Dear colleague,

Two cells of an Al(Cu) line suffice to give the speed of the Cu depletion front and the incubation time in closed form. I solve them first and then compare them with a line of any length.

**Premises.** The line occupies $x>0$ and starts at the cathode on a W via, which admits electrons but supplies no Cu. The electron wind carries dissolved Cu toward $+x$ at a constant speed $v_{\rm Cu}$. Contents are atom fractions averaged over the cross-section, so a flux is a content times a speed. Precipitates are immobile and dissolve instantly to keep the solution saturated. A total content $C$ therefore includes the mobile content

$$c=\min(C,c_s),$$

where $c_s$ is the solubility. At $t=0$ the total is $c_{\rm tot}$ everywhere, with $r=c_{\rm tot}/c_s>1$. Al is taken to stay at rest until a length $L_{\rm dep}$ has been cleared of Cu.

**The two cells.** Divide this length into two well-mixed cells of length $a=L_{\rm dep}/2$. Cell $n$ passes the flux $v_{\rm Cu}c_n$ downstream, and nothing flows back. With $k=v_{\rm Cu}/a$,

$$\dot C_1=-kc_1,\qquad \dot C_2=k(c_1-c_2).$$

The via enters as the missing inflow in the first equation. The solution has three stages.

1. While both cells hold precipitates, $c_1=c_2=c_s$. Cell 2 gains what it loses, and $C_1=c_{\rm tot}-kc_st$. The last precipitate in cell 1 dissolves at $t_1=(r-1)/k$.

2. With $\tau=k(t-t_1)$, cell 1 now drains as $c_1=c_se^{-\tau}$. Cell 2 is still saturated, so $C_2=c_s(r+1-\tau-e^{-\tau})$. Its precipitates are gone when $C_2=c_s$, at the positive root $\tau_2$ of $\tau_2+e^{-\tau_2}=r$. Writing $q=e^{-\tau_2}$, which lies between 0 and 1, we have
$$\tau_2=r-q,\qquad q=-W_0(-e^{-r}),$$
where $W_0$ is the principal branch of the Lambert function. This stage ends at
$$t_2=t_1+\frac{\tau_2}{k}=\frac{2r-1-q}{k}.$$

3. With $\sigma=k(t-t_2)$, both cells drain freely:
$$c_1=c_s\,q\,e^{-\sigma},\qquad c_2=c_s(1+q\sigma)e^{-\sigma}.$$

**Front speed and incubation time.** The flux through $x=na$ is proportional to $c_n$, which falls monotonically from $c_s$ to zero. Thus $-\dot c_n/c_s$ is a normalized weight in time. I define the passage of the front at $x=na$ as the mean of this weight, and integrate by parts:

$$\bar t_n=\int_0^\infty t\,\frac{-\dot c_n}{c_s}\,dt=\int_0^\infty\frac{c_n}{c_s}\,dt .$$

Inserting the three stages gives

$$\bar t_1=t_1+\frac1k=\frac rk,\qquad \bar t_2=t_2+\frac{1+q}{k}=\frac{2r}{k}.$$

The Lambert function has cancelled. Counting the length as cleared at $\bar t_2$, we obtain for every $r>1$

$$u=\frac{a}{\bar t_2-\bar t_1}=v_{\rm Cu}\frac{c_s}{c_{\rm tot}},\qquad t_{\rm inc}=\bar t_2=\frac{L_{\rm dep}\,c_{\rm tot}}{v_{\rm Cu}\,c_s}.$$

For cell 2 the weight has the standard deviation $\Delta t=\sqrt{1+2q-q^2}/k$. Hence $\Delta t/t_{\rm inc}<1/(\sqrt2\,r)$, and the passage sharpens as $r$ grows.

**Numbers.** I assume the model parameters $c_{\rm tot}=$ 0.20 at.%, $c_s=$ 0.050 at.%, $v_{\rm Cu}=$ 0.5 nm/s and $L_{\rm dep}=$ 10 µm, so the following values belong to the model. They give $r=$ 4, $q=$ 0.0187 and $u=$ 0.125 nm/s.

| Event | Formula | Time (h) |
|---|---|---|
| Cell 1 loses its precipitates | $(r-1)/k$ | 8.33 |
| Front passes $x=a$ | $r/k$ | 11.1 |
| Cell 2 loses its precipitates | $(2r-1-q)/k$ | 19.4 |
| Front passes $x=L_{\rm dep}$ | $2r/k$ | 22.2 |

The last passage has a spread of $\Delta t=$ 2.83 h. Drift at $v_{\rm Cu}$ covers $L_{\rm dep}$ in 5.56 h, and the precipitates lengthen this by the factor $r$.

Cell 2 keeps its initial content until cell 1 has fallen to the solubility, as you can see in the plot of the totals $C_n/c_s$ against time for $r=$ 4 and $1/k=$ 2.78 h. Each cell loses its precipitates where its curve crosses $C_n=c_s$, and the tail that follows is dissolved Cu draining away. The passages of the front, marked at $\bar t_1=$ 11.1 h and $\bar t_2=$ 22.2 h, lie within these tails.

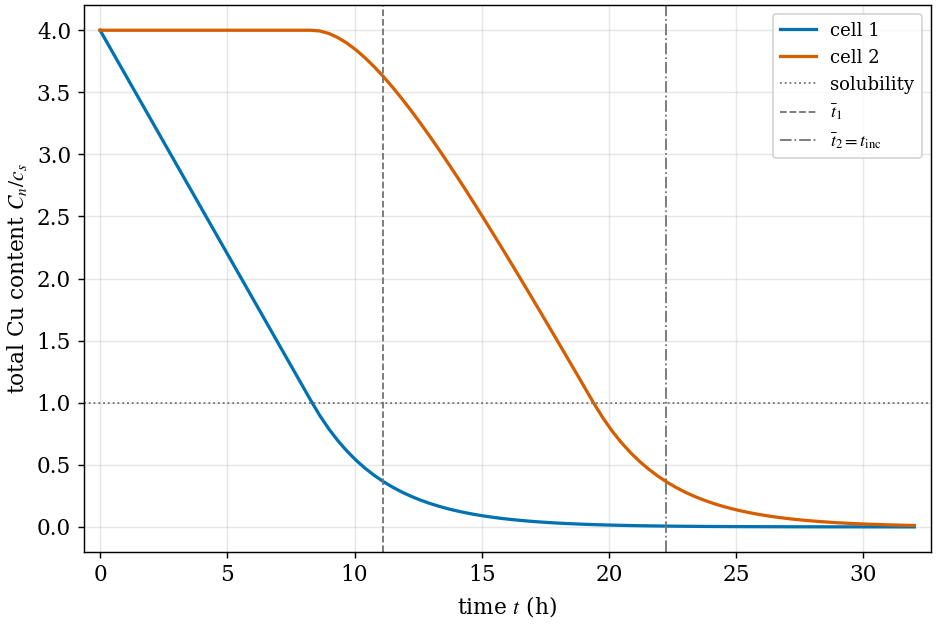

**The general statement.** In a chain with any number of cells, adding the first $n$ equations cancels the internal fluxes:

$$\frac{d}{dt}\sum_{i=1}^nC_i=-kc_n .$$

Integration until these cells are empty gives $nc_{\rm tot}=kc_s\bar t_n$. So $\bar t_n=na/u$ whatever the cell length, and the cancellation of $q$ expresses the conservation of Cu.

In a continuous line, take a sharp front with no Cu behind it. Ahead of it the total is $c_{\rm tot}$ and the flux is $v_{\rm Cu}c_s$. An advance $u\,dt$ removes the amount $c_{\rm tot}u\,dt$, which must equal the amount $v_{\rm Cu}c_s\,dt$ carried away. This gives the same $u$ as the two cells, and the same $t_{\rm inc}=L_{\rm dep}/u$.

If you time the disappearance of the precipitates instead, the balance must include the dissolved Cu left behind. Let the precipitates recede as a single boundary, which reaches $L_{\rm dep}$ at $t_*$. Ahead of it $c=c_s$ is uniform, so the flux there is $v_{\rm Cu}c_s$ even if Cu also diffuses. Then

$$t_*=\frac{c_{\rm tot}L_{\rm dep}-M}{v_{\rm Cu}c_s},\qquad M=\int_0^{L_{\rm dep}}c(x,t_*)\,dx .$$

Because $0\le c\le c_s$, this time lies between $(1-1/r)\,t_{\rm inc}$ and $t_{\rm inc}$, here between 16.7 h and 22.2 h. The two cells have $M=ac_s(1+q)$, which reproduces $t_*=t_2$, earlier than $t_{\rm inc}$ by 12.7%.

For your measurements, the model predicts that doubling $c_{\rm tot}$ at fixed $c_s$, $v_{\rm Cu}$ and $L_{\rm dep}$ doubles $t_{\rm inc}$. With $c_{\rm tot}$ and $L_{\rm dep}$ known, $t_{\rm inc}$ determines the product $v_{\rm Cu}c_s$, so you need an independent value of the solubility to extract the drift speed.